## Worked problem: three-point bow and the warp of a saddle-shaped wafer

### Statement

A silicon wafer has diameter $D$ = 300 mm and radius $R=D/2$. In polar coordinates $(r,\theta)$ about the wafer centre, its median surface, which lies midway between the front and back faces, has the height

$$z(r,\theta)=\left(\frac{r}{R}\right)^2\left(B+C\cos 2\theta\right).$$

Here $B$ is the bowl amplitude and $C$ the saddle amplitude. Both are lengths and may have either sign. A pure saddle of amplitude $C$ thus reaches $+|C|$ and $-|C|$ at the rim.

The following conventions hold. All deviations are measured along $z$.

- **Bow** $b$ is the height of the median surface at the centre minus the height there of a reference plane. This plane passes through the median surface at three rim points with azimuths $\theta_k=\theta_0+2\pi k/3$, where $k=0,1,2$.
- **Warp** $W$ is the largest minus the smallest deviation of the median surface from its least-squares plane. The fit and the range both cover the full disc $r\le R$.

Four wafers of this shape family are given:

| Wafer | Data |
|---|---|
| 1 | pure saddle, $B=0$, $C$ = 20 µm |
| 2 | pure bowl, $B$ = 20 µm, $C=0$ |
| 3 | readings $b$ = 12 µm, $W$ = 30 µm |
| 4 | readings $b$ = 12 µm, $W$ = 20 µm |

(a) Derive the bow for any $\theta_0$ and evaluate it for wafers 1 and 2.

(b) For wafer 1 with $\theta_0=\pi/9$, find the heights of the three reference points and the plane through them.

(c) Derive the warp and evaluate it for wafers 1 and 2.

(d) Find $|C|$ for wafers 3 and 4.

### Solution

**(a) Bow.** Write the reference plane as $z_{\rm ref}=\alpha+\beta x+\gamma y$, with $x=r\cos\theta$ and $y=r\sin\theta$. The three reference points form an equilateral triangle centred on the origin, so $\sum_k x_k=\sum_k y_k=0$. Adding the three conditions $z_{\rm ref}(x_k,y_k)=z(R,\theta_k)$ gives

$$\alpha=\frac13\sum_{k=0}^{2}z(R,\theta_k)
=B+\frac C3\sum_{k=0}^{2}\cos\!\left(2\theta_0+\frac{4\pi k}{3}\right).$$

The three angles in the last sum are equally spaced around a full turn, modulo $2\pi$. Their cosines add to zero for every $\theta_0$, and $\alpha=B$. Since $z=0$ at the centre,

$$b=0-\alpha=-B.$$

The saddle amplitude has dropped out. Turning the saddle relative to the reference points changes $\theta_0$, which has dropped out as well.

- Wafer 1: $b=0$, for any orientation.
- Wafer 2: $b$ = −20 µm, so $|b|=|B|$.

**(b) Where the saddle goes.** Because $3\theta_k=3\theta_0+2\pi k$, the saddle term at the reference points obeys

$$\cos2\theta_k=\cos(3\theta_k-\theta_k)=\cos(\theta_k-3\theta_0).$$

The right-hand side is the rim height of a tilted plane of unit amplitude. Three non-collinear points fix one plane, so for $B=0$ it is

$$z_{\rm ref}(r,\theta)=C\,\frac rR\cos(\theta-3\theta_0).$$

The three points therefore register the saddle as a tilt, and this tilt has zero height at the centre. For wafer 1 with $\theta_0=\pi/9$ the heights $C\cos2\theta_k$ are:

| $k$ | $\theta_k$ | height (µm) |
|---|---|---|
| 0 | $\pi/9$ | 15.32 |
| 1 | $7\pi/9$ | 3.47 |
| 2 | $13\pi/9$ | -18.79 |

The plane rises most steeply towards $\theta=3\theta_0=\pi/3$. It gains 20 µm over the radius of 150 mm, a slope $C/R$ of 1.33 × 10⁻⁴.

**(c) Warp.** The least-squares plane $\alpha'+\beta'x+\gamma'y$ minimises

$$S=\int_0^{2\pi}\!\!\int_0^R\left(z-\alpha'-\beta'x-\gamma'y\right)^2 r\,dr\,d\theta .$$

On the disc the integrals of $x$, $y$ and $xy$ vanish, so the three conditions for the minimum decouple:

$$\alpha'=\frac{1}{\pi R^2}\int z\,dA,\qquad
\beta'=\frac{\int xz\,dA}{\int x^2\,dA},\qquad
\gamma'=\frac{\int yz\,dA}{\int y^2\,dA}.$$

The integrals of $\cos2\theta$, $\cos2\theta\cos\theta$ and $\cos2\theta\sin\theta$ over a full turn are zero, so the saddle contributes to none of the coefficients. The bowl contributes to $\alpha'$ alone:

$$\alpha'=\frac{1}{\pi R^2}\int_0^R B\,\frac{r^2}{R^2}\,2\pi r\,dr=\frac B2,\qquad \beta'=\gamma'=0 .$$

Subtracting the constant $B/2$ shifts the largest and smallest deviations equally. The warp is therefore the range of $z$ itself.

Along a fixed azimuth, $z$ runs monotonically from 0 at the centre to $B+C\cos2\theta$ at the rim. The rim values fill the interval from $B-|C|$ to $B+|C|$. Hence

$$W=\max(0,\,B+|C|)-\min(0,\,B-|C|).$$

If $|B|\le|C|$, both extremes lie at the rim and $W=2|C|$. If $|B|>|C|$, one extreme is the centre and $W=|B|+|C|$. Both cases are contained in

$$W=|C|+\max(|B|,|C|).$$

- Wafer 1: $W=2|C|$ = 2 × 20 µm = 40 µm.
- Wafer 2: $W=|B|$ = 20 µm.

The saddle with zero bow thus has twice the warp of the bowl of equal amplitude.

**(d) Saddle amplitude from two readings.** Part (a) gives $|B|=|b|$. At fixed $|B|$ the warp increases strictly with $|C|$ and equals $2|b|$ at $|C|=|b|$. Inverting the two branches gives

$$|C|=\begin{cases}W/2, & W\ge 2|b|,\\[2pt] W-|b|, & |b|\le W<2|b|.\end{cases}$$

The dividing value for both wafers is $2|b|$ = 24 µm.

- Wafer 3: $W$ = 30 µm lies above it, so $|C|=W/2$ = 15 µm.
- Wafer 4: $W$ = 20 µm lies below it, so $|C|=W-|b|$ = 20 µm − 12 µm = 8 µm.

The sign of $C$ remains open, because replacing $C$ by $-C$ is the same as turning the saddle by a quarter turn, which leaves $b$ and $W$ unchanged.

How does the warp reveal the saddle amplitude when the bow is the same? The plot shows $W$ against $|C|$ at fixed $|b|$ = 12 µm, with wafers 3 and 4 marked. The warp rises throughout, so each reading gives one $|C|$, and the slope doubles at $|C|=|b|$, which separates the branches on which the two wafers lie.

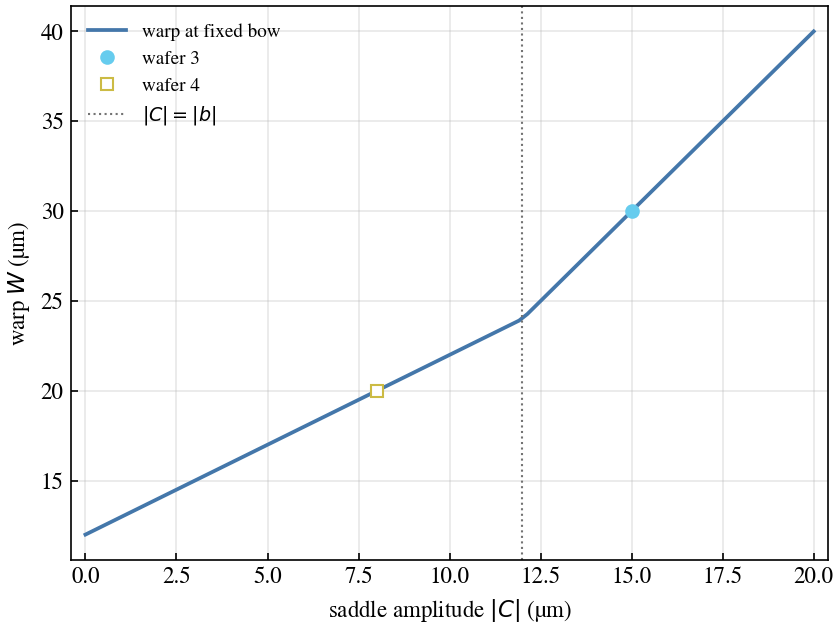

### Result

For the shape family $z=(r/R)^2(B+C\cos2\theta)$, with three equally spaced reference points at the rim,

$$b=-B,\qquad W=|C|+\max(|B|,|C|).$$

The wafer with a saddle amplitude of 20 µm has zero three-point bow in every orientation and a warp of 40 µm. Wafers 3 and 4 have equal bow but different saddle amplitudes; the warp reading separates them.